\section{Exchange tensor and Dzyaloshinskii--Moriya vector from Green functions}

\subsection{Premises and conventions}

Electrons at zero temperature and fixed chemical potential $\mu$ obey the one-electron Hamiltonian
\begin{equation}
H=H_0+\sum_i V_i ,\qquad V_i=\tfrac12\,\Delta_i\,\boldsymbol\sigma\cdot\mathbf e_i .
\label{eq:H}
\end{equation}
Here $\mathbf e_i$ is the unit vector of the exchange field on site $i$. The matrix $\Delta_i$ acts on the orbitals of that site and is the spin splitting. $H_0$ contains the kinetic energy, the scalar potential and the spin-orbit coupling. When the $\mathbf e_i$ rotate, $H_0$ and $\Delta_i$ stay fixed. The energy surface studied is the grand potential of these electrons,
\begin{equation}
\Omega=\sum_{\varepsilon_n<\mu}(\varepsilon_n-\mu).
\label{eq:Omega}
\end{equation}

The spin model is
\begin{equation}
E=-\sum_{i\neq j}\sum_{ab}J_{ij}^{ab}e_i^a e_j^b+\sum_i E_i(\mathbf e_i),
\label{eq:model}
\end{equation}
where each pair is counted twice and $J_{ji}^{ba}=J_{ij}^{ab}$. A given pair thus contributes $-2\sum_{ab}J_{ij}^{ab}e_i^ae_j^b$. The Dzyaloshinskii--Moriya (DM) vector is defined by the antisymmetric part of the tensor,
\begin{equation}
\tfrac12\left(J_{ij}^{ab}-J_{ij}^{ba}\right)=\sum_c\epsilon_{abc}D_{ij}^c ,
\qquad D_{ij}^z=\tfrac12\left(J_{ij}^{xy}-J_{ij}^{yx}\right),
\label{eq:D}
\end{equation}
and its pair energy is $-2\,\mathbf D_{ij}\cdot(\mathbf e_i\times\mathbf e_j)$.

\subsection{Grand potential and its second variation}

Take first a finite basis of $M$ states. Since $\mathrm{Im}\ln(E+i0-\varepsilon_n)$ equals $\pi$ for $E<\varepsilon_n$ and $0$ for $E>\varepsilon_n$, the number of states below $E$ is
\begin{equation}
N(E)=M-\frac1\pi\,\mathrm{Im}\,\mathrm{Tr}\ln(E+i0-H).
\end{equation}
Integration of Eq.~\eqref{eq:Omega} by parts gives $\Omega=-\int_{-\infty}^{\mu}N(E)\,dE$. The constant $M$ cancels in differences. For a change $\delta V$ of the exchange term, with $G=(E+i0-H)^{-1}$ taken in the reference state,
\begin{align}
\delta\Omega&=\frac1\pi\,\mathrm{Im}\int_{-\infty}^{\mu}dE\,\mathrm{Tr}\ln(1-G\,\delta V)\nonumber\\
&=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^{\mu}dE\,\mathrm{Tr}\left[G\,\delta V+\tfrac12\,G\,\delta V\,G\,\delta V+\dots\right].
\label{eq:expansion}
\end{align}
This expression contains differences alone and is carried over to an extended host.

Let all exchange fields point along $\mathbf n$ in the reference state. A small rotation gives
\begin{equation}
\mathbf e_i=\mathbf n+\delta\mathbf e_i-\tfrac12\,|\delta\mathbf e_i|^2\,\mathbf n+\dots,\qquad \delta\mathbf e_i\perp\mathbf n .
\end{equation}
The longitudinal change is of second order in the angle of one site. To second order it therefore enters through the first term of Eq.~\eqref{eq:expansion}, which is a sum over single sites. The part that couples $i$ and $j$ comes from the second term, where the two orderings of the sites are equal by cyclicity and cancel the factor $\tfrac12$:
\begin{equation}
\delta\Omega_{ij}=-\frac{1}{4\pi}\sum_{ab}\delta e_i^a\,\delta e_j^b\;
\mathrm{Im}\int_{-\infty}^{\mu}dE\,\mathrm{Tr}\left[\Delta_i\sigma_aG_{ij}\Delta_j\sigma_bG_{ji}\right].
\end{equation}
The model~\eqref{eq:model} gives $-2\sum_{ab}J_{ij}^{ab}\delta e_i^a\delta e_j^b$ for the same variation. Comparison yields
\begin{equation}
J_{ij}^{ab}=\frac1{8\pi}\,\mathrm{Im}\int_{-\infty}^{\mu}dE\,
\mathrm{Tr}\left[\Delta_i\sigma_aG_{ij}\Delta_j\sigma_bG_{ji}\right],\qquad a,b\perp\mathbf n .
\label{eq:J}
\end{equation}
The trace runs over orbitals and spin.

\subsection{What one reference direction determines}

For $\mathbf n=\hat{\mathbf z}$, Eq.~\eqref{eq:J} gives the four components $xx$, $xy$, $yx$ and $yy$. Of the DM vector they contain $D^z$ alone, the component along the reference axis. A second, non-parallel axis $\mathbf n'$ adds four numbers, but the diagonal component along $\mathbf n\times\mathbf n'$ lies in both blocks. Two references thus fix at most seven of the nine components. Three orthogonal references fix all nine: each off-diagonal component appears once and each diagonal one twice. With mixed second derivatives at collinear references, three orientations are therefore needed.

If the grand potential has the form~\eqref{eq:model}, its mixed derivatives do not depend on the reference, and the three blocks belong to one tensor. Otherwise each block describes the local curvature at its own reference.

\subsection{Order in the spin-orbit coupling}

Write the spin-orbit part of $H_0$ as $\xi\sum_cL_c\sigma_c$ and use a real orbital basis in which the rest of $H_0$ is real and spin independent and $\Delta_i$ is real and symmetric. Time reversal requires $L_c^*=-L_c$. Together with $L_c^\dagger=L_c$ this gives $L_c^{T}=-L_c$.

Take $\mathbf n=\hat{\mathbf z}$. Let $G^{s}$ with $s=\uparrow,\downarrow$ (or $s=\pm1$ as a factor) be the spin-diagonal blocks, and define the orbital traces
\begin{equation}
X=\mathrm{Tr}\left[\Delta_iG^{\uparrow}_{ij}\Delta_jG^{\downarrow}_{ji}\right],\qquad
Y=\mathrm{Tr}\left[\Delta_iG^{\downarrow}_{ij}\Delta_jG^{\uparrow}_{ji}\right].
\end{equation}
The terms $L_x\sigma_x$ and $L_y\sigma_y$ flip the spin. At first order in $\xi$ they would put three spin flips into the trace of Eq.~\eqref{eq:J}, which then vanishes. The spin-diagonal blocks suffice at this order, and the Pauli matrices give
\begin{equation}
xx,\,yy:\; X+Y,\qquad xy:\; i(Y-X),\qquad yx:\; -i(Y-X).
\label{eq:XY}
\end{equation}

At $\xi=0$ the Green function $g^s$ is symmetric, $(g^{s}_{ij})^{T}=g^{s}_{ji}$. Transposing the matrix product inside the trace turns $Y$ into $X$, so $D^z=0$. The first-order change is
\begin{equation}
\delta G^{s}_{ij}=\xi s\,(g^sL_zg^s)_{ij},\qquad (\delta G^{s}_{ij})^{T}=-\delta G^{s}_{ji}.
\end{equation}
The same transposition now gives $\delta Y=-\delta X$. Hence $X+Y$ has no linear term, while
\begin{equation}
D_{ij}^z=\frac1{4\pi}\,\mathrm{Re}\int_{-\infty}^{\mu}dE\,\delta Y+O(\xi^2).
\end{equation}
The DM component along the reference begins at first order in the spin-orbit coupling, unless symmetry or an accidental cancellation removes this term. The symmetric part of the block has no first-order term.

\subsection{Two impurities in a Rashba gas}

Two equal magnetic impurities on a Au(111) surface are represented by a model: point exchange fields in a two-dimensional electron gas with Rashba coupling,
\begin{equation}
H_0=\frac{\hbar^2k^2}{2m}+\alpha\,(k_x\sigma_y-k_y\sigma_x),\qquad
V_i=\frac{\lambda}{2}\,\delta(\mathbf r-\mathbf R_i)\,\boldsymbol\sigma\cdot\mathbf e_i .
\end{equation}
The surface normal is $\hat{\mathbf z}$, and impurity 2 lies at distance $R$ from impurity 1 along $+\hat{\mathbf x}$. The calculation keeps the lowest order in $\lambda$ and the first order in $\alpha$.

\paragraph{Lowest order in the exchange.} Expand Eq.~\eqref{eq:expansion} about $H_0$ with $\delta V=V_1+V_2$. The term with one factor from each impurity is bilinear in $\mathbf e_1$ and $\mathbf e_2$ for arbitrary directions. Thus
\begin{equation}
J_{12}^{ab}=\frac{\lambda^2}{8\pi}\,\mathrm{Im}\int_{-\infty}^{\mu}dE\,
\mathrm{tr}\left[\sigma_aG_{12}\sigma_bG_{21}\right]
\label{eq:weak}
\end{equation}
holds for all nine components at this order, with $G$ the host Green function and $\mathrm{tr}$ the spin trace. The three references give the same tensor.

\paragraph{First order in the Rashba coupling.} Let $g_{\mathbf k}=(E+i0-\hbar^2k^2/2m)^{-1}$. Differentiation gives
\begin{equation}
k_x\,g_{\mathbf k}^2=\frac{m}{\hbar^2}\,\frac{\partial g_{\mathbf k}}{\partial k_x}.
\label{eq:grad}
\end{equation}
The first-order correction is $\alpha(k_x\sigma_y-k_y\sigma_x)g_{\mathbf k}^2$. In the Fourier transform with $e^{i\mathbf k\cdot\mathbf r}$, integration by parts replaces $\partial/\partial k_x$ by $-ix$. On the line joining the impurities $y=0$, so that
\begin{equation}
G_{21}=g(R)\,(1-i\kappa\sigma_y),\quad G_{12}=g(R)\,(1+i\kappa\sigma_y),\quad
\kappa=k_{\mathrm R}R,\quad k_{\mathrm R}=\frac{m\alpha}{\hbar^2}.
\label{eq:G}
\end{equation}
The spin trace to first order in $\kappa$ is
\begin{equation}
\mathrm{tr}\left[\sigma_a(1+i\kappa\sigma_y)\sigma_b(1-i\kappa\sigma_y)\right]
=2\delta_{ab}+4\kappa\,\epsilon_{aby}.
\label{eq:trace}
\end{equation}
Insertion into Eq.~\eqref{eq:weak} and use of Eq.~\eqref{eq:D} give
\begin{equation}
J_{12}^{ab}=J\,\delta_{ab}+D^y\epsilon_{aby},\qquad
J=\frac{\lambda^2}{4\pi}\,\mathrm{Im}\int_{-\infty}^{\mu}dE\,g(R)^2,\qquad D^y=2\kappa J .
\label{eq:ratio}
\end{equation}
The DM vector lies in the surface, perpendicular to the line between the impurities. A reference along the surface normal gives $D^z=0$. The reference along $\hat{\mathbf y}$ gives $D^y$ from the components $zx$ and $xz$.

\paragraph{The energy integral.} For $E=\hbar^2k^2/2m>0$ the Green function solves $(\nabla^2+k^2)g=(2m/\hbar^2)\,\delta(\mathbf r)$ with outgoing waves,
\begin{equation}
g(R)=-\frac{im}{2\hbar^2}\,H_0^{(1)}(kR)=-\frac{im}{2\hbar^2}\left[J_0(kR)+iY_0(kR)\right].
\end{equation}
Its prefactor follows from $Y_0(x)\simeq(2/\pi)\ln x$ at small $x$, which makes the flux of $\nabla g$ through a small circle equal to $2m/\hbar^2$. For $E<0$, $g$ is real and does not contribute. With $\mu=\hbar^2k_{\mathrm F}^2/2m$ and $dE=(\hbar^2/m)\,k\,dk$,
\begin{equation}
J=-\frac{\lambda^2m}{8\pi\hbar^2}\int_0^{k_{\mathrm F}}dk\,k\,J_0(kR)\,Y_0(kR).
\end{equation}
The rules $(xJ_1)'=xJ_0$, $J_0'=-J_1$ and their counterparts for $Y_n$ show that
\begin{equation}
\frac{d}{dx}\,\frac{x^2}{2}\left[J_0Y_0+J_1Y_1\right]=xJ_0Y_0 ,
\end{equation}
and the bracketed expression times $x^2$ vanishes at $x=0$. Therefore
\begin{equation}
J=-\frac{\lambda^2mk_{\mathrm F}^2}{16\pi\hbar^2}
\left[J_0(k_{\mathrm F}R)\,Y_0(k_{\mathrm F}R)+J_1(k_{\mathrm F}R)\,Y_1(k_{\mathrm F}R)\right].
\label{eq:Jfinal}
\end{equation}

\subsection{Numerical illustration}

All parameters of the model are assumed: $m=0.25\,m_e$, $k_{\mathrm F}=2$ nm$^{-1}$, $\alpha=30$ meV\,nm, $\lambda=0.1$ eV\,nm$^2$ and $R=1$ nm. The results belong to this model.

Equation~\eqref{eq:G} gives $k_{\mathrm R}=0.0984$ nm$^{-1}$ and $\kappa=0.0984$. From Eqs.~\eqref{eq:Jfinal} and~\eqref{eq:ratio},
\begin{equation}
J=-0.137\ \mathrm{meV},\qquad D^y=-0.0270\ \mathrm{meV},\qquad D^y/J=0.197.
\end{equation}
The negative $J$ favours antiparallel exchange fields. Let both fields be confined to the $zx$ plane, with $\mathbf e_1=\hat{\mathbf z}$ and $\mathbf e_2=\cos\theta\,\hat{\mathbf z}+\sin\theta\,\hat{\mathbf x}$. The pair energy is then
\begin{equation}
E_{12}=-2J\cos\theta-2D^y\sin\theta .
\end{equation}
Since $J$ and $D^y$ are both negative, its minimum lies at $\theta=\pi+\arctan(D^y/J)$, which is $\pi+2\kappa$ to first order in $\alpha$. Within this plane the DM interaction turns the second field by 11.3 degrees away from the antiparallel direction.

The energy integral, Eq.~\eqref{eq:Jfinal}, and the relation $D^y=2\kappa J$ of Eq.~\eqref{eq:ratio} are plotted against the distance $R$, with $m=0.25\,m_e$, $k_{\mathrm F}=2$ nm$^{-1}$, $\alpha=30$ meV\,nm and $\lambda=0.1$ eV\,nm$^2$ held fixed. Both couplings oscillate and change sign at the same distances, so the preferred alignment alternates between nearly parallel and nearly antiparallel. Away from these zeros the ratio $D^y/J$ grows in proportion to $R$.

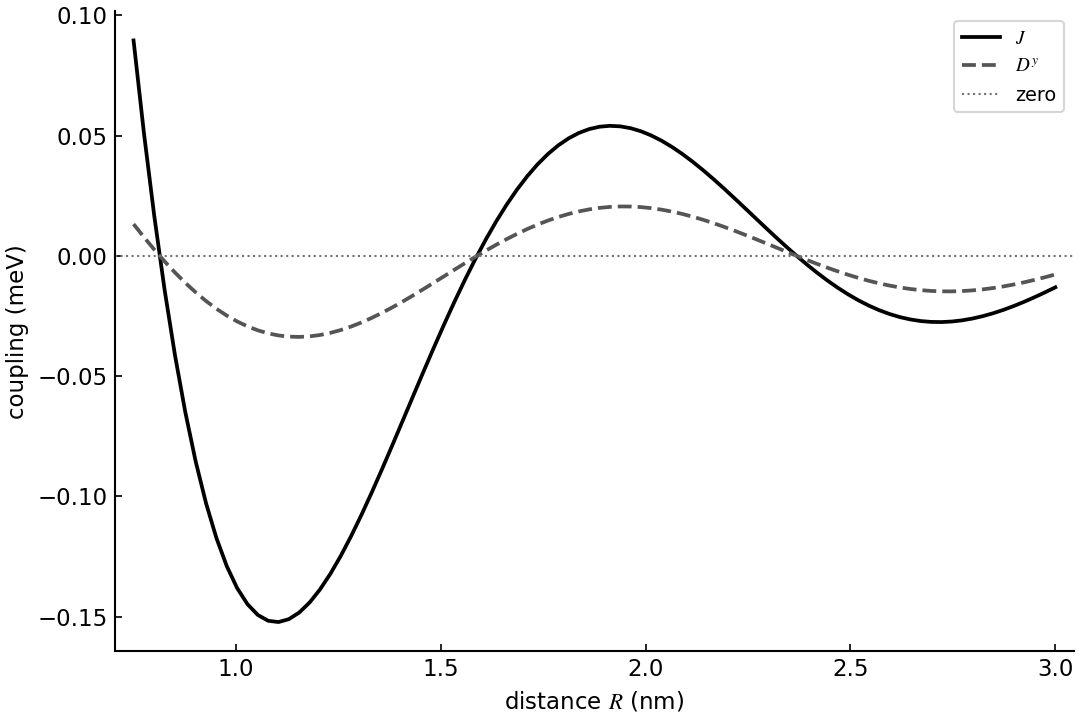

